# The segregation coefficient from equal chemical potentials

A silicon wafer (region 1) carries a getter layer (region 2) on its back, and a dissolved metal can pass between the two. The **segregation coefficient** is the equilibrium ratio

$$k=\frac{C_2}{C_1},$$

where $C_i$ is the number of metal atoms per unit volume of region $i$. With this convention, $k>1$ means that the layer is enriched in metal. We obtain $k$ by counting the arrangements of the atoms, building the Gibbs energy from that count, and finding its minimum. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

**P1. Closed system.** Each region is uniform. Both share one absolute temperature $T$ and one pressure, which are held fixed. Region $i$ contains $n_i$ metal atoms, and the total $n=n_1+n_2$ is constant. All of the metal is dissolved: none evaporates, none sits on the interface between the regions, and none is bound in a precipitate such as a silicide.

**P2. Sites.** Region $i$ has volume $V_i$ and offers $M_i=N_iV_i$ equivalent sites, each of which is empty or holds one metal atom. The site density $N_i$ is counted per unit volume of the whole region. Neither $N_i$ nor $V_i$ depends on the metal content or on temperature.

**P3. Independent, neutral atoms.** Taking one metal atom from a reference state and placing it on one specified site of region $i$ changes the Gibbs energy by $g_i$, whatever the other sites hold. The reference state is the same for both regions. The atoms are neutral, so no electrostatic term enters.

**P4. Equilibrium.** The atoms have had time to redistribute within each region and between the regions.

**P5. Large numbers.** Each region contains so many occupied and so many empty sites that $n_i$ can be treated as continuous and the leading terms of Stirling's formula can be used.

**P6. Dilution.** In both regions the occupancy

$$\theta_i=\frac{n_i}{M_i}=\frac{C_i}{N_i} \tag{1}$$

is much smaller than 1. This premise is held back until Section 6, so that we can calculate the error it introduces.

The quantity $g_i$ is the **free energy of solution per atom**. We write it as $g_i=h_i-Ts_i$, where $h_i$ is the enthalpy of solution and $s_i=-\partial g_i/\partial T$ is the entropy of an atom on a specified site, including the change in vibrational entropy. The configurational entropy, which comes from the choice among sites, is excluded from $g_i$. A lower $g_i$ means a more favourable site. Boltzmann's constant is written $k_B$, to distinguish it from $k$.

## 2. Count the arrangements

Consider one region, and drop the index $i$ in this section and the next, so that $n$ stands for the atoms in that region.

> **Predict.** In how many distinct ways can $n$ identical atoms occupy $M$ sites, with at most one atom per site? At which occupancies does the resulting entropy vanish?

The first atom has $M$ sites to choose from, the second has $M-1$, and the last has $M-n+1$. The product of these numbers is $M!/(M-n)!$. Permuting the identical atoms among the occupied sites gives the same arrangement, so we divide by $n!$:

$$W=\frac{M!}{n!\,(M-n)!}. \tag{2}$$

By P3 all these arrangements have the same free energy and are therefore equally probable. Boltzmann's formula then gives the configurational entropy $S_{\mathrm{conf}}=k_B\ln W$.

By P5 we replace each $\ln m!$ by $m\ln m-m$. The linear terms cancel, because $-M+n+(M-n)=0$, and there remains

$$\ln W=M\ln M-n\ln n-(M-n)\ln(M-n). \tag{3}$$

Split the first term as $n\ln M+(M-n)\ln M$ and combine each piece with the term that has the same prefactor. With $\theta=n/M$,

$$S_{\mathrm{conf}}=-k_BM\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

This entropy vanishes for an empty region and for a full one, each of which has a single arrangement. Between those limits it is positive, since both logarithms are negative.

## 3. Find the chemical potential

Let $G^0$ be the Gibbs energy of the region without metal. By P3 the atoms add $ng$, and their arrangements add $-TS_{\mathrm{conf}}$:

$$G=G^0+ng-k_BT\ln W. \tag{4}$$

The arrangements are counted in the last term, which is why they had to be excluded from $g$. The chemical potential of the metal is defined as $\mu=\partial G/\partial n$ at fixed temperature, pressure and number of sites.

> **Predict.** Does the first atom added to an empty region raise $G$ by more or by less than an atom added to a half-filled region? What happens to $\mu$ as $\theta\to0$?

Differentiate Eq. (3) term by term. The first term is constant, the second gives $-\ln n-1$, and the third gives $\ln(M-n)+1$. Hence

$$\frac{\partial\ln W}{\partial n}=\ln\frac{M-n}{n}=\ln\frac{1-\theta}{\theta}.$$

Insert this into the derivative of Eq. (4) and restore the index:

$$\mu_i=g_i+k_BT\ln\frac{\theta_i}{1-\theta_i}. \tag{5}$$

At half filling, $\mu_i=g_i$. As $\theta_i\to0$, the chemical potential falls without bound, so an atom added to a nearly empty region costs less than one added to a half-filled region. As $\theta_i\to1$, it rises without bound.

The logarithm can be checked without Stirling's formula. By Eq. (2), adding one atom multiplies the number of arrangements by

$$\frac{W(n+1)}{W(n)}=\frac{M-n}{n+1}.$$

The Gibbs energy therefore changes by $g+k_BT\ln[(n+1)/(M-n)]$, which becomes Eq. (5) for $n\gg1$.

## 4. Let the regions exchange atoms

> **Predict.** Which quantity takes the same value on both sides of the interface at equilibrium: the concentration, the occupancy, or something else? Use the conservation of the metal to decide.

At fixed temperature and pressure, the second law makes the equilibrium state of a closed system the state of lowest Gibbs energy. By P1 and P4 we must minimise

$$G_{\mathrm{tot}}=G_1(n_1)+G_2(n_2),\qquad n_1=n-n_2,$$

where $n$ is again the total number of metal atoms. Each atom that enters the layer leaves the wafer, so $dn_1/dn_2=-1$, and the chain rule gives

$$\frac{dG_{\mathrm{tot}}}{dn_2}=\mu_2-\mu_1.$$

If $\mu_1>\mu_2$, moving atoms into the layer lowers the Gibbs energy. If $\mu_1<\mu_2$, moving them back does. The Gibbs energy is stationary when

$$\mu_1=\mu_2\equiv\mu. \tag{6}$$

To see that this point is the minimum, differentiate again. Equation (5) gives $\partial\mu_i/\partial n_i=k_BT/[M_i\theta_i(1-\theta_i)]$, so

$$\frac{d^2G_{\mathrm{tot}}}{dn_2^2}=\frac{k_BT}{M_1\theta_1(1-\theta_1)}+\frac{k_BT}{M_2\theta_2(1-\theta_2)}>0.$$

The slope $\mu_2-\mu_1$ thus rises steadily with $n_2$. At the smallest allowed $n_2$, the layer is empty or the wafer is full, and the slope tends to $-\infty$. At the largest allowed $n_2$, the wafer is empty or the layer is full, and the slope tends to $+\infty$. The slope therefore crosses zero once, and Eq. (6) fixes a unique equilibrium.

## 5. Solve for the occupancies

> **Predict.** Insert Eq. (5) into Eq. (6). If the layer offers the more favourable sites, must the exponent in $\theta_2/\theta_1$ contain $g_1-g_2$ or $g_2-g_1$?

The substitution gives

$$g_1+k_BT\ln\frac{\theta_1}{1-\theta_1}=g_2+k_BT\ln\frac{\theta_2}{1-\theta_2}.$$

Collect the logarithms on one side, divide by $k_BT$ and exponentiate:

$$\frac{\theta_2}{1-\theta_2}=K\,\frac{\theta_1}{1-\theta_1},\qquad K\equiv\exp\!\left(\frac{g_1-g_2}{k_BT}\right). \tag{7}$$

More favourable sites in the layer mean $g_2<g_1$. Then $K>1$, and since $\theta/(1-\theta)$ increases with $\theta$, it follows that $\theta_2>\theta_1$. A different reference state would add the same constant to $g_1$ and $g_2$ and leave $K$ unchanged.

Clearing the denominators gives $\theta_2(1-\theta_1)=K\theta_1(1-\theta_2)$. Gathering the terms in $\theta_2$ turns this into $\theta_2[1+(K-1)\theta_1]=K\theta_1$, so

$$\theta_2=\frac{K\theta_1}{1+(K-1)\theta_1}. \tag{8}$$

By Eq. (1), $k=N_2\theta_2/(N_1\theta_1)$. Equations (7) and (8) then give two equivalent forms, both resting on P1 to P5:

$$k=\frac{N_2}{N_1}K\,\frac{1-\theta_2}{1-\theta_1}=\frac{N_2}{N_1}\,\frac{K}{1+(K-1)\theta_1}. \tag{9}$$

## 6. Take the dilute limit

> **Predict.** Which factor in Eq. (9) depends on the amount of metal? What becomes of it under P6?

The site densities and $K$ are independent of the metal content, by P2 and P3. The amount of metal enters through the factor $(1-\theta_2)/(1-\theta_1)$, which tends to 1 when both occupancies are small. Writing $k_0$ for the dilute limit of $k$, we have the result:

$$\boxed{\,k=\frac{C_2}{C_1}\;\longrightarrow\;k_0=\frac{N_2}{N_1}\exp\!\left(\frac{g_1-g_2}{k_BT}\right)} \tag{10}$$

It holds under P1 to P6. The prefactor compares the numbers of sites per unit volume, and the exponential compares the probabilities that a single site is occupied. Taking the logarithm shows that the layer is enriched, $k_0>1$, when

$$g_1-g_2>k_BT\ln\frac{N_1}{N_2}. \tag{11}$$

A layer with a lower site density than the wafer must make up for that deficit by stronger binding.

> **Predict.** Double the total amount of metal while both regions stay dilute. What happens to $\mu$, to $C_1$, to $C_2$ and to $k$?

Under P6, Eq. (5) reads $\mu=g_i+k_BT\ln(C_i/N_i)$, or

$$C_i=N_i\,e^{-g_i/k_BT}\,e^{\mu/k_BT}. \tag{12}$$

Both concentrations contain the same factor $e^{\mu/k_BT}$, and so does the total $n=C_1V_1+C_2V_2$. Doubling $n$ doubles this factor. The chemical potential rises by $k_BT\ln2$, both concentrations double, and their ratio stays the same. **While both regions stay dilute, the segregation coefficient does not depend on the contamination level.**

## 7. Find the error of the dilute limit

> **Predict.** Suppose that $K$ is very large. Is a small occupancy in the wafer enough to justify Eq. (10)?

Divide the second form of Eq. (9) by $k_0$:

$$\frac{k}{k_0}=\frac{1}{1+(K-1)\theta_1}.$$

The correction contains the product $(K-1)\theta_1$, which can be large even when $\theta_1$ is small. A dilute wafer is therefore not enough. Subtract this ratio from 1 and use Eq. (8):

$$1-\frac{k}{k_0}=\frac{(K-1)\theta_1}{1+(K-1)\theta_1}=\left(1-\frac1K\right)\theta_2. \tag{13}$$

For $K>1$, the coefficient lies below $k_0$ by a fraction smaller than $\theta_2$. The test of dilution is thus the fraction of the *getter sites* that is filled.

## 8. Add the metal balance

Let the wafer and the layer have the same area and thicknesses $d_1$ and $d_2$. Measure the contamination by the dose $Q$, the total number of metal atoms per unit area. By P1,

$$Q=C_1d_1+C_2d_2. \tag{14}$$

> **Predict.** Does a large $k$ guarantee that most of the metal leaves the wafer? Which combination of $k$, $d_1$ and $d_2$ decides?

Put $C_2=kC_1$ into Eq. (14), which gives $C_1=Q/(d_1+kd_2)$. The fraction of the metal left in the wafer is

$$f=\frac{C_1d_1}{Q}=\frac{1}{1+kd_2/d_1}. \tag{15}$$

The layer holds more than half of the metal when $kd_2/d_1>1$, so a thin layer needs $k$ to exceed the thickness ratio $d_1/d_2$. In the dilute limit $k=k_0$, and $f$ is independent of the dose.

The balance also tests P6 before any equation is solved. Define the numbers of sites per unit area, $A_i=N_id_i$, so that Eq. (14) becomes $Q=A_1\theta_1+A_2\theta_2$. Since the first term is positive, $\theta_2<Q/A_2$. For $K>1$, Eq. (13) then yields

$$0<1-\frac{k}{k_0}<\frac{Q}{A_2}. \tag{16}$$

To find the equilibrium without P6, insert Eq. (8) into the balance and multiply by $1+(K-1)\theta_1$:

$$A_1(K-1)\theta_1^2+b\,\theta_1-Q=0,\qquad b=A_1+KA_2-(K-1)Q.$$

For $K>1$ the product of the two roots is negative, so there is one positive root:

$$\theta_1=\frac{2Q}{b+\sqrt{b^2+4A_1(K-1)Q}}. \tag{17}$$

Equations (8), (9) and (15) then supply $\theta_2$, $k$ and $f$.

## 9. Apply the result to a polycrystalline layer

Model a polysilicon layer as crystalline grains separated by boundaries. Let $N_2$ and $g_2$ describe the boundary sites. The grain interiors take up a fraction $\phi\le1$ of the layer's volume, and we give them the same sites as the wafer. This extends P2 to two kinds of site in the layer.

> **Predict.** Do the contributions of the two kinds of site to the segregation coefficient add or multiply?

The argument of Section 4 applies to an exchange of atoms between any two sets of sites, so all sets share one $\mu$. When each set is dilute, Eq. (12) holds for each, and their concentrations add:

$$C_2=\left(\phi N_1e^{-g_1/k_BT}+N_2e^{-g_2/k_BT}\right)e^{\mu/k_BT}.$$

Dividing by $C_1=N_1e^{-g_1/k_BT}e^{\mu/k_BT}$ gives

$$k_{\mathrm{poly}}=\phi+k_0. \tag{18}$$

The chemical potential has cancelled again, so this coefficient is also independent of the contamination level. The grain interiors add at most 1 to the value given by the boundary sites.

## 10. Numerical illustration: nickel and a polysilicon back layer

A wafer of thickness 725 µm carries a polysilicon layer of thickness 1 µm. It is contaminated with a nickel dose of 10¹² cm⁻² and brought to equilibrium at 700 °C, that is, 973.15 K. We treat it as a model system obeying P1 to P5, with the assumed parameters below. The results belong to this model and are not measured properties of nickel in silicon.

| Assumed parameter | Value |
|---|---|
| Site density in the wafer, $N_1$ | 5 × 10²² cm⁻³ |
| Edge of the cubic grains, $L$ | 100 nm |
| Sites per unit boundary area, $\sigma$ | 10¹⁴ cm⁻² |
| Free energy difference at this temperature, $g_1-g_2$ | 1.4 eV |

**Site density of the layer.** A cubic grain has six faces, each shared between two grains, so the boundary area per unit volume is $3L^2/L^3=3/L$. The density of boundary sites is then $N_2=3\sigma/L$, or 3.00 × 10¹⁹ cm⁻³. The ratio $N_2/N_1$ is 6.00 × 10⁻⁴.

> **Predict.** The layer has fewer boundary sites per unit volume than the wafer has sites, and $k_BT$ is 0.0839 eV. Use Eq. (11) to decide whether the layer is enriched.

**Segregation coefficient.** The threshold in Eq. (11) is 0.622 eV, and the assumed difference exceeds it. The exponent $(g_1-g_2)/k_BT$ is 16.69, which makes $K$ equal to 1.78 × 10⁷. Equation (10) gives

**$k_0$ = 1.07 × 10⁴.**

By Eq. (18), the grain interiors would raise this by a fraction of at most 9.4 × 10⁻⁵. The remaining figures count the boundary sites alone.

**Distribution of the nickel.** The combination $k_0d_2/d_1$ is 14.7, so by Eq. (15) the wafer keeps 6.36 % of the metal. With the whole dose in the wafer, the concentration would be 1.38 × 10¹³ cm⁻³. At equilibrium it is 8.77 × 10¹¹ cm⁻³ in the wafer and 9.36 × 10¹⁵ cm⁻³ in the layer. The occupancies are 1.75 × 10⁻¹¹ in the wafer and 3.12 × 10⁻⁴ in the layer, so P6 is satisfied.

> **Predict.** The layer offers 3.00 × 10¹⁵ boundary sites per cm². Up to what dose does Eq. (16) guarantee that $k$ stays within 1 % of $k_0$?

**Range of doses.** Multiplying the number of sites per unit area by the tolerance gives 3.00 × 10¹³ cm⁻². The table follows from Eqs. (17), (8), (9) and (15), without P6.

| Dose $Q$ (cm⁻²) | Occupancy $\theta_2$ | $k/k_0$ | Share left in wafer (%) |
|---|---|---|---|
| 10¹² | 3.12 × 10⁻⁴ | 0.9997 | 6.36 |
| 10¹³ | 0.00312 | 0.9969 | 6.38 |
| 10¹⁴ | 0.0312 | 0.9688 | 6.55 |
| 10¹⁵ | 0.304 | 0.6963 | 8.88 |

The first two doses lie below the guaranteed limit, and for both of them $k$ agrees with $k_0$ to within 1 %. At the largest dose the wafer is still dilute, with an occupancy of 2.45 × 10⁻⁸, but 30.4 % of the boundary sites are filled. As Eq. (13) requires, $k$ then lies 30.4 % below $k_0$, and the wafer keeps a larger share of the nickel.

The ratio $k/k_0$ stays near 1 at low doses and falls as the boundary sites fill, always remaining above the bound $1-Q/A_2$ from Eq. (16), which guarantees agreement within 1 % up to 3.00 × 10¹³ cm⁻². The curves follow from Eq. (17) at 700 °C, with the same thicknesses and assumed parameters as the table. Once the dose passes the layer's capacity, $A_2$ = 3.00 × 10¹⁵ cm⁻², nearly all additional nickel stays in the wafer, and its share $f$, only 6.36 % in the dilute limit, climbs towards 1.

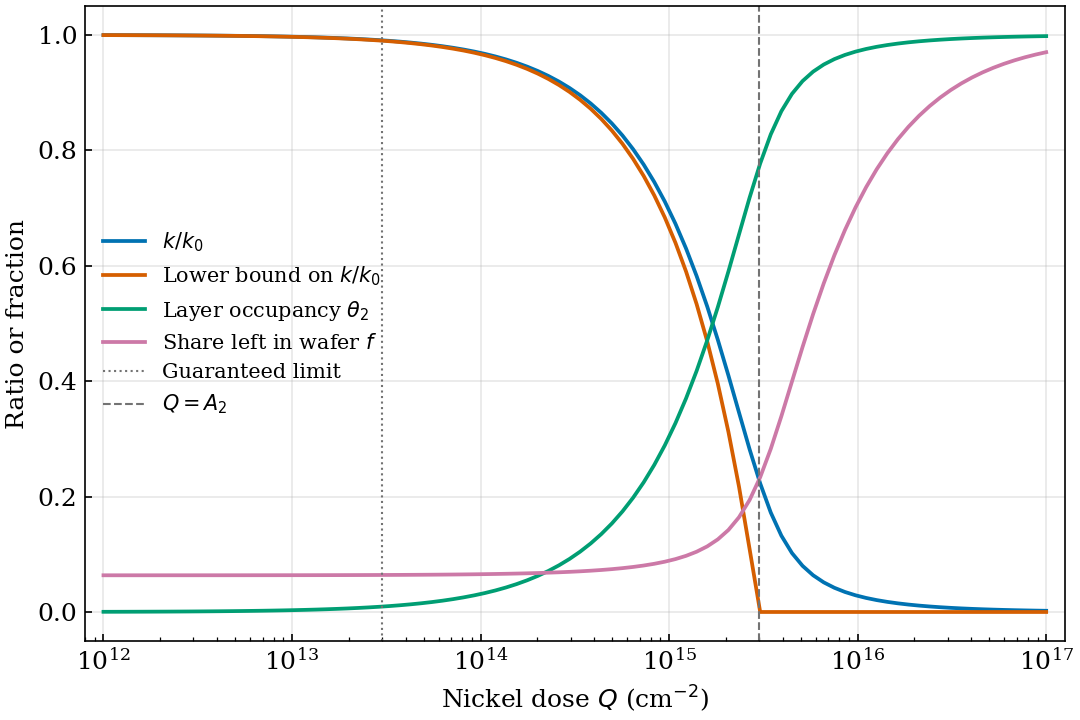

